# Rare long flights in a rod with diffuse walls

**The claim:** in a square rod with diffuse walls, phonon flights much longer than the side $w$ are so rare that heat transport can be computed without them.

Follow one phonon down an endless rod. It flies straight, hits a wall, is re-emitted by the Lambert cosine law, and flies again. Nothing scatters it inside, and it is treated as a ray. Its mean flight is exactly $w$, and its axial steps $\Delta z$ are uncorrelated, so its diffusion along the rod is set by the sum of $\Delta z^2$.

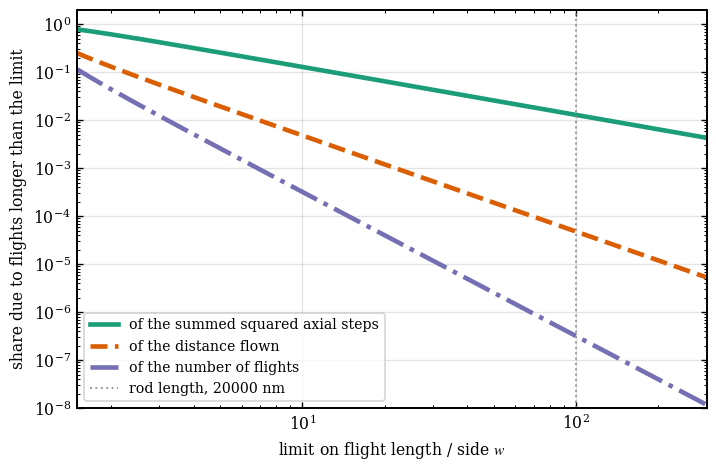

The dash-dotted curve supports the claim as far as counting goes: it falls below $10^{-2}$ at a limit of about $3w$. Go straight up from that crossing to the solid curve. The height there is the share of the diffusion that those few flights supply, and it is what a cut at $3w$ would throw away. To keep the discarded share below one percent, the cut has to move to where the solid curve itself meets $10^{-2}$, which lies to the right of the dotted line.

Now let the phonon run until it makes one flight longer than $100w$. On the dotted line the dash-dotted curve reads about $3\times10^{-7}$, so this takes some 3 million flights on average. With $\langle\Delta z^2\rangle=0.743\,w^2$, their squared steps add up to about $2.5\times10^6\,w^2$. The solid curve gives the long flight about 1.3 % of this, or $3\times10^4\,w^2$. That one flight does the work of roughly 40,000 average ones.

The slopes show why. A flight of length $L\gg w$ must leave within an angle $\theta\sim w/L$ of the axis. The solid angle of that cone scales as $\theta^2$, and the cosine law adds another factor $\theta$ because the emission grazes the wall. The number of flights beyond a limit $X$ therefore falls as $X^{-3}$. Weighting by distance gives $X^{-2}$, and weighting by squared step gives only $X^{-1}$: on the solid curve, each further decade in $X$ removes just one decade of share.

This matters for simulation. The mean of $\Delta z^2$ exists, but its variance diverges, so the statistical error of a plain average over $N$ sampled flights shrinks as $N^{-1/3}$ instead of $N^{-1/2}$. A run of one million flights will most likely contain none beyond $100w$, and so will miss their entire contribution.

In a rod that is really $100w$ long, the ends cut such flights short. They also cut shorter flights that start near an end, so the solid curve's value at the dotted line is not the full loss of conductance.